Dear colleague,

The oxygen flow needed to convert a dopant source completely has a lower limit that follows from counting atoms. I derive it in a chain of seven problems, the last of which treats your line of dilute B₂H₆ in argon.

These premises hold throughout. The furnace tube is in a steady state, its gases are ideal, and argon does not react. The source contains one dopant element M and at most one halogen X. The oxide of M has valence $v$, meaning that it holds $v/2$ oxygen atoms per dopant atom, and I write it as $\mathrm{MO}_{v/2}$. I take the oxides to be B₂O₃ ($v=3$) and P₂O₅ ($v=5$). Oxygen enters as added O₂ or as part of the source molecule. Wafers and walls collect deposits but take no other part in the reactions, and a deposit counts as an output of the tube. I call the conversion *complete* when all dopant ends as the oxide, all hydrogen as H₂O and all halogen as X₂.

A flow $F$ is a number of molecules per unit time. I quote flows in sccm, defined as one cubic centimetre per minute of ideal gas at 273.15 K and 101325 Pa. One sccm is then 4.48 × 10¹⁷ molecules per second, and a ratio of flows in sccm is a ratio of numbers of molecules.

## Problem 1. The oxygen for one molecule

*A source molecule has $m$ dopant atoms, $h$ hydrogen atoms, $o$ oxygen atoms and $x$ halogen atoms. How many molecules $n$ of O₂ does its complete conversion take? Evaluate $n$ for POCl₃, BBr₃, PBr₃, PH₃ and B₂H₆.*

**Solution.** Dopant, hydrogen and halogen each appear in one product, so their balances fix the three product coefficients:

$$\mathrm{M}_m\mathrm{H}_h\mathrm{O}_o\mathrm{X}_x+n\,\mathrm{O_2}\;\to\; m\,\mathrm{MO}_{v/2}+\frac h2\,\mathrm{H_2O}+\frac x2\,\mathrm{X_2}. \tag{1}$$

The left side has $o+2n$ oxygen atoms. The right side has $mv/2$ in the oxide and $h/2$ in the water. Equating the two counts gives

$$n=\frac{mv}{4}+\frac h4-\frac o2. \tag{2}$$

The halogen number $x$ is absent because X₂ carries no oxygen. For the five sources, equations (1) and (2) give the following table, with each reaction multiplied up to whole coefficients.

| Source | $m$ | $v$ | $h$ | $o$ | $n$ | Reaction |
|---|---|---|---|---|---|---|
| POCl₃ | 1 | 5 | 0 | 1 | 3/4 | 4 POCl₃ + 3 O₂ → 2 P₂O₅ + 6 Cl₂ |
| BBr₃ | 1 | 3 | 0 | 0 | 3/4 | 4 BBr₃ + 3 O₂ → 2 B₂O₃ + 6 Br₂ |
| PBr₃ | 1 | 5 | 0 | 0 | 5/4 | 4 PBr₃ + 5 O₂ → 2 P₂O₅ + 6 Br₂ |
| PH₃ | 1 | 5 | 3 | 0 | 2 | 2 PH₃ + 4 O₂ → P₂O₅ + 3 H₂O |
| B₂H₆ | 2 | 3 | 6 | 0 | 3 | B₂H₆ + 3 O₂ → B₂O₃ + 3 H₂O |

POCl₃ needs half a molecule of O₂ less than PBr₃ because it brings one oxygen atom of its own. Per boron atom, B₂H₆ needs 3/2 molecules, twice as many as BBr₃, because its hydrogen takes as much oxygen as its boron. From here on I consider sources with $n>0$.

## Problem 2. From one molecule to a minimum flow

*The tube receives a source flow $F_S$ and an O₂ flow $F_O$. Show that complete conversion requires $F_O\ge nF_S$, whatever intermediate reactions occur.*

**Solution.** Give every species $i$, with $m_i$ dopant, $h_i$ hydrogen and $o_i$ oxygen atoms, the *oxygen demand*

$$d_i=\frac{v\,m_i+h_i-2o_i}{4}. \tag{3}$$

The source has $d=n$, and O₂ has $d=-1$. The oxide, water, X₂ and argon have $d=0$.

The sum $\sum_i d_iF_i$ is a linear combination of the flows of dopant, hydrogen and oxygen atoms. Every chemical reaction conserves each kind of atom, and in a steady state nothing accumulates in the gas. The sum therefore has the same value for the inputs as for the outputs:

$$nF_S-F_O=U-F_O^{\rm out}. \tag{4}$$

Here $F_O^{\rm out}$ is the flow of unused O₂, and $U$ is the sum of $d_iF_i$ over all other outputs, deposits included. Thus $U$ is the demand that is left unmet.

Complete conversion makes $U=0$, so that $F_O=nF_S+F_O^{\rm out}$. An outgoing flow cannot be negative, and we obtain

$$\boxed{F_O\ge F_{\min}=\left(\frac{mv}{4}+\frac h4-\frac o2\right)F_S}. \tag{5}$$

The atom balances allow no higher limit, since reaction (1) satisfies all of them at $F_O=F_{\min}$.

I measure your oxygen supply by the ratio

$$\lambda=\frac{F_O}{nF_S}.$$

For $\lambda<1$, equation (4) gives $U\ge(1-\lambda)\,nF_S>0$. Some species of positive demand must then leave the gas stream or the tube. No rate entered this argument, so no choice of temperature or tube length removes the shortfall.

## Problem 3. The role of the products

*How does the limit change if (a) the oxide combines with water, or (b) part of the hydrogen leaves as H₂ or HX? (c) What do the balances permit for B₂H₆ when $\lambda<1$?*

**Solution.** (a) Demand is additive, so a compound assembled from oxide and water has $d=0$. For HBO₂, equation (3) gives $(3+1-4)/4=0$, and for H₃BO₃ it gives $(3+3-6)/4=0$. Such products add nothing to $U$, and the limit (5) stands. The same holds if the oxide is counted in larger units, such as P₄O₁₀.

(b) Equation (3) gives $d=1/2$ for H₂ and $d=1/4$ for HX. Let each source molecule yield $a$ molecules of H₂ and $b$ of HX, with $2a+b\le h$ and $b\le x$, and let all other products have zero demand. Then $U=(a/2+b/4)F_S$, and by equation (4) the O₂ consumed per source molecule is

$$n'=n-\frac a2-\frac b4. \tag{6}$$

None of our five sources contains both hydrogen and halogen, so $b=0$ when one of them is fed alone. For B₂H₆ with all its hydrogen leaving as H₂, $a=3$ and $n'=3/2$.

(c) The feed brings $2F_S$ boron atoms and $2F_O=6\lambda F_S$ oxygen atoms per unit time. Let a fraction $f$ of the boron end as B₂O₃ or its compounds with water. These hold at least 3/2 oxygen atoms per boron atom, so $3fF_S\le6\lambda F_S$, or

$$f\le2\lambda. \tag{7}$$

Below $\lambda=1/2$, part of the boron must therefore escape full oxidation. For $1/2\le\lambda<1$, the reaction

$$\mathrm{B_2H_6}+3\lambda\,\mathrm{O_2}\to\mathrm{B_2O_3}+3(2\lambda-1)\,\mathrm{H_2O}+6(1-\lambda)\,\mathrm{H_2}$$

balances with no negative coefficient. Its H₂ carries the unmet demand $3(1-\lambda)$ per source molecule, as equation (4) requires. In this range the balances permit all boron to be oxidised, but they forbid the oxidation of all boron and all hydrogen together.

## Problem 4. The limit in terms of your settings

*Express $F_{\min}$ through the metered flow for (a) a premixed gas cylinder and (b) a liquid bubbler.*

**Solution.** (a) A cylinder with source mole fraction $y$ in argon, drawn at a flow $F_{\rm mix}$, delivers $F_S=yF_{\rm mix}$. Hence

$$F_{\min}=n\,y\,F_{\rm mix}. \tag{8}$$

Argon added downstream has zero demand and leaves this flow unchanged.

(b) Let a carrier flow $F_c$ of argon enter the bubbler. I assume that it does not dissolve and that it leaves saturated, with source vapour pressure $p_v$ at a total pressure $p_b>p_v$. In an ideal mixture the mole fraction equals the ratio of partial to total pressure, so $F_S/(F_S+F_c)=p_v/p_b$. Solving for $F_S$ and using equation (5) gives

$$F_{\min}=n\,F_c\,\frac{p_v}{p_b-p_v}. \tag{9}$$

The denominator is the partial pressure of the carrier, because the metered flow is that of the carrier before it takes up vapour.

As an example, take a model liquid with $n=3/4$ and an assumed vapour pressure of 4 kPa. With 200 sccm of carrier and a total pressure of 100 kPa, this model bubbler delivers 8.33 sccm of source and needs at least 6.25 sccm of oxygen.

## Problem 5. The gas along the tube

*Suppose now that reaction (1) proceeds as a single step, that the oxide deposits, and that water and halogen stay in the gas. Find the composition of the gas when a fraction $\xi$ of the source has reacted. Then obtain $\xi$ from a reading of the oxygen in the exhaust.*

**Solution.** Let $F_t$ be the total inlet flow, argon included, and let $s=F_S/F_t$ be the inlet mole fraction of the source. Each reaction removes $1+n$ molecules from the gas and returns $(h+x)/2$. The number of gas molecules thus changes by

$$\Delta=\frac{h+x}{2}-1-n.$$

This is $-1/4$ for POCl₃ and BBr₃, $-3/4$ for PBr₃, $-3/2$ for PH₃ and $-1$ for B₂H₆. The gas flow contracts for all five, and I restrict what follows to $-1<s\Delta\le0$.

At conversion $\xi$, the source flow is $F_S(1-\xi)$, the oxygen flow is $nF_S(\lambda-\xi)$, and the total flow is $F_t(1+s\xi\Delta)$. The mole fractions of source and oxygen are therefore

$$z_S=\frac{s(1-\xi)}{1+s\xi\Delta},\qquad z_O=\frac{ns(\lambda-\xi)}{1+s\xi\Delta}. \tag{10}$$

Neither can be negative, so $\xi\le\min(1,\lambda)$ in this single-step model. Multiplying the second relation by its denominator makes it linear in $\xi$, with the solution

$$\xi=\frac{ns\lambda-z_O}{s\,(n+z_O\Delta)}. \tag{11}$$

Equation (11) turns your exhaust reading into a conversion, provided the sample still contains its water vapour.

## Problem 6. The excess needed in a finite tube

*Keep the premises of Problem 5. Let the gas pass in plug flow, that is, uniformly over the cross-section and without axial mixing, through a hot zone of volume $V$ at uniform temperature $T$ and pressure $p$. Assume a model rate of $k\,c_Sc_O$ reactions per unit volume and time, where $c_S$ and $c_O$ are the number densities of source and O₂ and $k$ is constant. Find the unconverted fraction $\varepsilon=1-\xi$ at the outlet, and an oxygen flow that keeps it at or below a target $\varepsilon_*$.*

**Solution.** The total number density is $c=p/(k_BT)$, with $k_B$ the Boltzmann constant, so $c_S=cz_S$ and $c_O=cz_O$. In a slice of volume $dV'$, the source balance reads $F_S\,d\xi=kc^2z_Sz_O\,dV'$. Define the position $\theta=V'/V$, which runs from 0 to 1, and the nominal residence time $\tau=cV/F_t$. Inserting equation (10) gives

$$\frac{d\xi}{d\theta}=D\,\frac{(1-\xi)(\lambda-\xi)}{(1+s\xi\Delta)^2},\qquad D=n\,s\,k\,c\,\tau, \tag{12}$$

with $\xi=0$ at the inlet.

I first solve this with the denominator set to 1, which is the constant-flow form, and then bound the effect of that replacement. For $\lambda\ne1$, partial fractions give

$$G(\xi)=\int_0^\xi\frac{du}{(1-u)(\lambda-u)}=\frac{1}{\lambda-1}\ln\frac{\lambda-\xi}{\lambda(1-\xi)}.$$

At the outlet $G=D$, so $\lambda-1+\varepsilon=\lambda\varepsilon\,e^{(\lambda-1)D}$, and

$$\varepsilon(\lambda,D)=\frac{\lambda-1}{\lambda\,e^{(\lambda-1)D}-1},\qquad \varepsilon(1,D)=\frac{1}{1+D}. \tag{13}$$

The second expression is the limit of the first as $\lambda\to1$.

In the full equation (12), the squared factor lies between $(1+s\Delta)^2$ and 1. Separating the variables then shows that at the outlet

$$D\le G(\xi)\le\frac{D}{(1+s\Delta)^2}. \tag{14}$$

Since $G$ increases with $\xi$, the unconverted fraction of the full equation lies between the values of formula (13) at these two arguments. In particular, $\varepsilon(\lambda,D)$ is an upper bound on it.

Formula (13) distinguishes three cases as $D$ grows. For $\lambda<1$, the unconverted fraction tends to $1-\lambda$, the shortfall of Problem 2. For $\lambda=1$, it tends to zero as $1/D$. For $\lambda>1$, it tends to zero exponentially. Thus $F_{\min}$ is the smallest oxygen flow at which the conversion of this model becomes complete in the limit of a long residence time.

For a finite tube and $\lambda>1$, use $\lambda-\xi\ge\lambda-1$ and $(1+s\xi\Delta)^2\le1$ in equation (12). They give $d\ln(1-\xi)/d\theta\le-(\lambda-1)D$, and hence $\varepsilon\le e^{-(\lambda-1)D}$. The target is therefore met if $\lambda-1\ge\ln(1/\varepsilon_*)/D$. Multiplying by $nF_S$ and using $F_S/s=F_t$, we find the sufficient flow

$$F_{\rm suff}=nF_S+\frac{F_t}{kc\tau}\,\ln\frac{1}{\varepsilon_*}. \tag{15}$$

The first term is the minimum set by the atom count. The second is an excess set by the rate, and at fixed total flow, temperature, pressure and volume it does not depend on the source flow.

## Problem 7. Dilute B₂H₆ in argon with added oxygen

*Your cylinder holds 0.5 mol % B₂H₆ in argon and is drawn at 160 sccm. Pure oxygen is added, and an argon line keeps the total flow at 2000 sccm. (a) Find the minimum oxygen flow and the products at complete conversion. (b) For a hot zone at 1200 K and 100 kPa, with an assumed volume of 2000 cm³ and an assumed rate coefficient of 1.0 × 10⁻¹⁶ cm³/s, find the oxygen flow that leaves no more than 0.01 % of the source unconverted. (c) Find the oxygen content of the exhaust at that flow and at the minimum flow.*

**Solution.** (a) The source flow is $F_S=yF_{\rm mix}$ = 0.800 sccm, and its inlet mole fraction $s$ is 0.0400 %. With $m=2$, $v=3$, $h=6$ and $o=0$, equation (2) gives $n=3/2+3/2=3$. By equation (8),

$F_{\min}=3yF_{\rm mix}$ = **2.40 sccm of O₂**,

which is 0.120 % of the total inlet flow.

Complete conversion yields 3.58 × 10¹⁷ formula units of B₂O₃ per second and 2.40 sccm of water vapour. Half of the oxygen consumed goes into each product. By equation (7), an oxygen flow below 1.20 sccm cannot oxidise all the boron, even if no water forms. Between that flow and $F_{\min}$, the balances permit full oxidation of the boron but leave a demand unmet. These results use the atom balances and no rate law.

(b) The numbers from here on belong to the model of Problem 6 with its assumed parameters. The number density $c$ is 6.04 × 10¹⁸ cm⁻³ and the nominal residence time $\tau$ is 13.5 s, so that $D$ = 9.76. With $\Delta=-1$, the two ends of the interval (14) differ by 0.080 %. Formula (13) gives these upper bounds on the unconverted fraction:

| $\lambda$ | Oxygen flow (sccm) | Unconverted B₂H₆ (%) |
|---|---|---|
| 1/2 | 1.20 | 50.2 |
| 1 | 2.40 | 9.29 |
| 3/2 | 3.60 | 0.254 |
| 2 | 4.80 | 0.00288 |

At the minimum flow the model misses the target. Raising $\lambda$ lowers the integrand of $G$, so a larger conversion is reached at the same $D$, and the equation $\varepsilon(\lambda,D)=\varepsilon_*$ has a single root. Solving it numerically gives $\lambda$ = 1.86, or an oxygen flow of 4.48 sccm. The argon line then supplies 1840 sccm.

The closed formula (15) adds an excess of 2.26 sccm to the minimum and gives 4.66 sccm. This lies above the numerical root, as a sufficient flow must. If you double the cylinder flow at the same total flow, the minimum doubles and the excess stays the same, so that equation (15) gives 7.06 sccm.

The oxygen flow $F_O$ is varied in the plot, which shows the unconverted fraction from formula (13) and the simpler bound $e^{-(\lambda-1)D}$ at the original source flow of 0.800 sccm and $D$ = 9.76. Formula (13) still leaves 9.29 % at $F_{\min}$, then falls almost exponentially and meets the target at 4.48 sccm. The simpler bound lies above it and reaches the target a little later, at $F_{\rm suff}$ = 4.66 sccm.

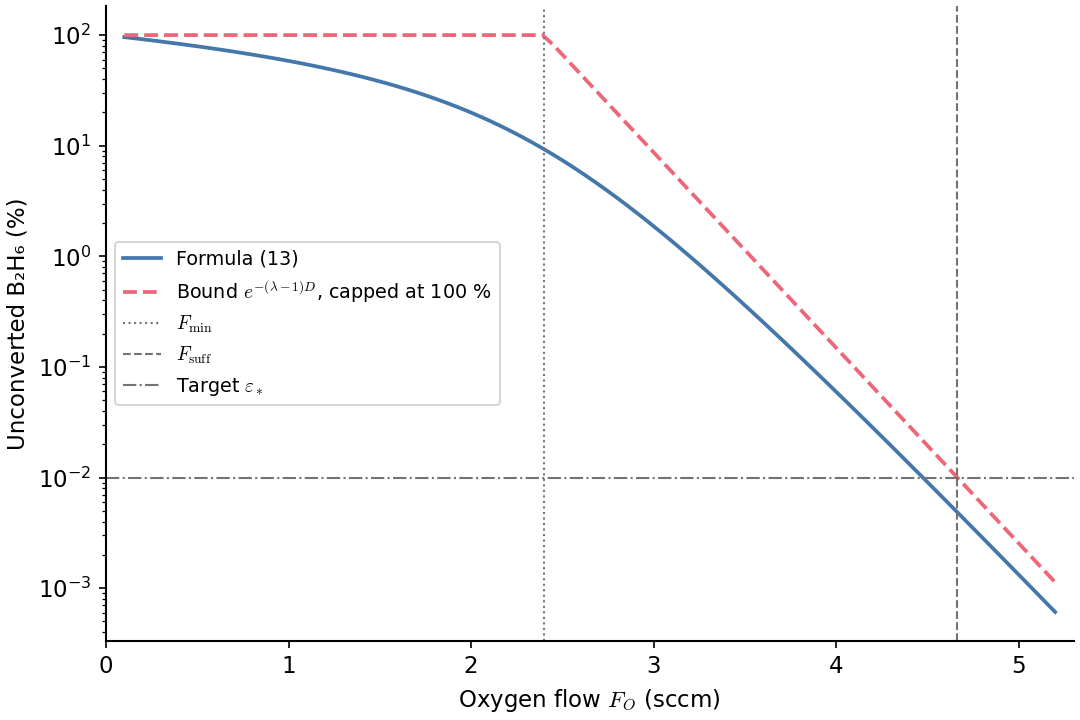

(c) At 4.48 sccm of oxygen, equation (10) with $\xi=1-\varepsilon_*$ gives an exhaust containing 0.104 % O₂. At the minimum flow, with $\xi$ from formula (13), it gives 0.0112 % O₂, although 9.29 % of the B₂H₆ is still unconverted. Finding oxygen in the exhaust therefore does not prove complete conversion; the reading has to be put into equation (11).

For your line, complete conversion to B₂O₃ and H₂O requires three molecules of O₂ per molecule of B₂H₆, or at least 2.40 sccm, whatever the kinetics. In the model tube, 4.48 sccm meets your target for the unconverted fraction.

Yours sincerely,

Your colleague in theory